Dear colleague,

The usual formula for the metallurgical base width of a double-diffused transistor assumes that at each junction two dopants balance and the third can be left out. I drop that assumption here for a phosphorus source diffused into the boron body of a double-diffused MOS (DMOS) transistor. The body comes out thinner than the formula says, by an amount governed by the ratio of the drain doping to the boron concentration at the source junction.

**Premises.** The source plays the part of the emitter (E), the body that of the base (B), and the uniformly doped n-type drain layer that of the collector (C). Diffusion is one-dimensional in the depth $x$, so the width in question is the vertical thickness of the body beneath the source. Each dopant starts as a thin sheet at a reflecting surface and diffuses independently, with a diffusivity $D$ that depends on neither concentration nor position. Its budget is $T=\int D\,dt$, taken from its introduction to the end of the process, so the boron budget $T_B$ includes the source anneal.

The diffusion equation $\partial N/\partial T=\partial^2N/\partial x^2$ then gives a Gaussian for each dopant, and the net acceptor concentration is

$$N_{\rm net}(x)=N_{B0}\,e^{-x^2/4T_B}-N_E\,e^{-x^2/4T_E}-N_C. \tag{1}$$

Here $N_E>N_{B0}$ are the final surface concentrations of phosphorus and boron, $N_C<N_{B0}$ is the donor concentration of the drain layer, and $T_E<T_B$. The metallurgical junctions $x_{je}<x_{jc}$ are the zeros of (1), and the width is $W=x_{jc}-x_{je}$. I abbreviate

$$r=\frac{T_B}{T_E}>1,\qquad L=\ln\frac{N_E}{N_{B0}}>0.$$

**Where the assumption enters.** To solve (1) by taking logarithms, we strike out $N_C$ at the source junction and the phosphorus tail at the drain junction. Calling the resulting depths $x_e$ and $x_c$, we have

$$x_e^2=\frac{4T_ET_B}{T_B-T_E}\ln\frac{N_E}{N_{B0}}=\frac{4T_BL}{r-1},\qquad x_c^2=4T_B\ln\frac{N_{B0}}{N_C}, \tag{2}$$

and the uncorrected width is $W_0=x_c-x_e$, which I take to be positive.

At $x_e$ the two Gaussians share the value $N_*=N_{B0}\,e^{-L/(r-1)}$. The term struck out there, relative to either term kept, is

$$\varepsilon=\frac{N_C}{N_*}=\frac{N_C}{N_{B0}}\left(\frac{N_E}{N_{B0}}\right)^{1/(r-1)}=\exp\left(-\frac{x_c^2-x_e^2}{4T_B}\right). \tag{3}$$

This exceeds the surface ratio $N_C/N_{B0}$, because the boron has already fallen off by the depth at which the source ends. The last form shows that $W_0>0$ is the same condition as $\varepsilon<1$.

**Keeping all three terms.** Measure depth by the boron concentration in units of $N_*$,

$$y=\exp\left(-\frac{x^2-x_e^2}{4T_B}\right),\qquad x^2=x_e^2-4T_B\ln y. \tag{4}$$

The boron term of (1) is $N_*y$ and the phosphorus term is $N_*y^r$, so the junctions are the roots of

$$y-y^r=\varepsilon. \tag{5}$$

The uncorrected depths $x_e$ and $x_c$ correspond to $y=1$ and $y=\varepsilon$. At $x_c$ the phosphorus tail, relative to $N_C$, is $\varepsilon^{r-1}$. For a given $r$, the one parameter $\varepsilon$ therefore controls both omissions.

The sign of the correction follows without expansion. A positive root of (5) has $y>y^r$, hence $y<1$, and it has $y=\varepsilon+y^r>\varepsilon$. Both junctions thus lie strictly between $x_e$ and $x_c$, and $W<W_0$ whenever they exist.

**The first correction.** For the source junction put $y=e^{-s}$ with $s$ small. Equation (5) becomes

$$(r-1)s-\tfrac12(r^2-1)s^2+\dots=\varepsilon,$$

and inverting the series at fixed $r$ gives

$$s=\frac{\varepsilon}{r-1}+\frac{(r+1)\,\varepsilon^2}{2(r-1)^2}+O(\varepsilon^3).$$

By (2) and (4), $x_{je}=x_e\sqrt{1+(r-1)s/L}$. Expanding the root,

$$x_{je}-x_e=\frac{x_e\,\varepsilon}{2L}\left[1+\left(\frac{r+1}{2(r-1)}-\frac{1}{4L}\right)\varepsilon+O(\varepsilon^2)\right]. \tag{6}$$

You can check the leading term from the slope of the profile. The difference between boron and phosphorus rises through zero at $x_e$ with gradient $N_*x_e(1/2T_E-1/2T_B)=2LN_*/x_e$. Adding donors of concentration $N_C$ moves the zero inward by $N_C$ divided by this gradient, which is $x_e\varepsilon/2L$.

For the drain junction, iterate $y=\varepsilon+y^r$ once to obtain $y\simeq\varepsilon(1+\varepsilon^{r-1})$. Equation (4) then gives $x_{jc}^2\simeq x_c^2-4T_B\varepsilon^{r-1}$, so that to leading order

$$x_{jc}-x_c\simeq-\frac{2T_B}{x_c}\,\varepsilon^{r-1}. \tag{7}$$

As $\varepsilon\to0$, the drain shift (7) is the leading correction for $r<2$, while for $r=2$ both shifts carry the first power of $\varepsilon$, the drain shift being smaller by the factor $x_e/x_c$. For $r>2$ the source shift leads, and the width to first order is

$$\boxed{\,W\simeq W_0-\frac{x_e}{2\ln(N_E/N_{B0})}\,\frac{N_C}{N_*}\,} \tag{8}$$

**Its size in a DMOS body.** Take a model structure whose parameters are all assumed. The phosphorus source has $N_E$ = 10²⁰ cm$^{-3}$ and $T_E$ = 5 × 10⁻¹⁰ cm$^2$, the boron body has $N_{B0}$ = 2 × 10¹⁷ cm$^{-3}$ and $T_B$ = 2.5 × 10⁻⁹ cm$^2$, and the drain layer has $N_C$ = 5 × 10¹⁵ cm$^{-3}$. The numbers that follow belong to this model.

The budget ratio is $r$ = 5.0, so (8) applies, and $L$ = 6.21. Equation (2) gives $x_e$ = 1246.5 nm and $x_c$ = 1920.6 nm, hence $W_0$ = 674.2 nm. The boron concentration at $x_e$ is $N_*$ = 4.23 × 10¹⁶ cm$^{-3}$. This makes $\varepsilon$ = 0.118, which is 4.73 times the surface ratio $N_C/N_{B0}$.

The first correction (8) removes 11.86 nm from the body, or 1.8 percent of $W_0$. The second-order term of (6) removes a further 0.99 nm, and the drain shift (7) removes 0.05 nm. Solving (5) numerically gives a total loss of 13.05 nm and $W$ = 661.1 nm.

The table keeps the two Gaussians fixed and steps the drain doping through four assumed values. Its last column comes from the numerical roots of (5).

| $N_C$ (cm$^{-3}$) | $\varepsilon$ | $W_0$ (nm) | First-order loss (nm) | Full loss $W_0-W$ (nm) |
|---|---|---|---|---|
| 10¹⁵ | 0.0236 | 1055.4 | 2.37 | 2.41 |
| 5 × 10¹⁵ | 0.118 | 674.2 | 11.86 | 13.05 |
| 10¹⁶ | 0.236 | 484.4 | 23.71 | 30.02 |
| 2 × 10¹⁶ | 0.473 | 271.0 | 47.42 | 109.28 |

The first-order term accounts for 98.3 percent of the loss in the first row and for less than half of it in the last. Raising $N_C$ increases the loss while it reduces $W_0$, so the relative error of the uncorrected width grows from 0.23 to 40 percent of $W_0$ across the table.

**Where the body disappears.** The left side of (5) is concave and has its maximum at $y_m=r^{-1/(r-1)}$. Two junctions therefore exist if and only if

$$\varepsilon<\varepsilon_m=(r-1)\,r^{-r/(r-1)}. \tag{9}$$

At $\varepsilon_m$ they merge, and beyond it the structure is n-type from the surface to the drain. In the model $\varepsilon_m$ = 0.535, which is reached at $N_C$ = 2.26 × 10¹⁶ cm$^{-3}$. At that doping (2) still predicts a body 230 nm thick, although $W$ has gone to zero.

How close to this limit can the first correction be trusted? The plot shows $W_0$, the first-order width (8) and the full width $W$ against $N_C$ up to the merging point, with the two Gaussians of the model held fixed ($r$ = 5.0, $L$ = 6.21). Equation (8) follows $W$ closely at light drain doping and is 6.3 nm too high at $N_C$ = 10¹⁶ cm$^{-3}$, but it misses the steep final fall to zero.

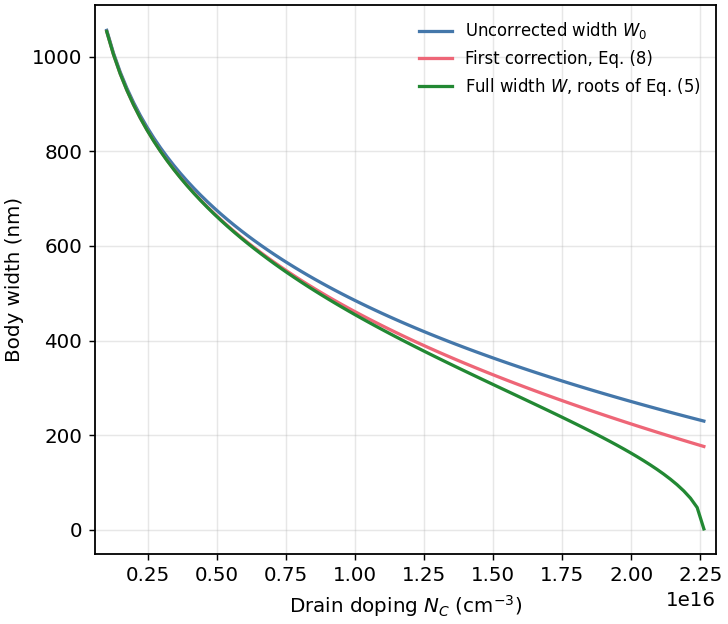

**If you infer a budget from a junction depth.** Suppose you know $T_B$ and both surface concentrations, measure $x_{je}$, and solve the first of equations (2) for the phosphorus budget. You obtain the apparent value

$$T_E^{\rm app}=\frac{T_B}{1+4T_BL/x_{je}^2}\simeq T_E\left(1+\frac{r-1}{r}\,\frac{\varepsilon}{L}\right),$$

where the second form uses $x_{je}^2\simeq x_e^2(1+\varepsilon/L)$. The drain donors are then read as extra phosphorus diffusion. For the model with $N_C$ = 5 × 10¹⁵ cm$^{-3}$, the budget is overestimated by 1.5 percent at first order and by 1.7 percent with the numerical root. To remove this bias, set (1) to zero at the measured depth and solve it for $T_E$ with $N_C$ kept:

$$T_E=\frac{x_{je}^2}{4\ln\left[N_E\big/\left(N_{B0}\,e^{-x_{je}^2/4T_B}-N_C\right)\right]}.$$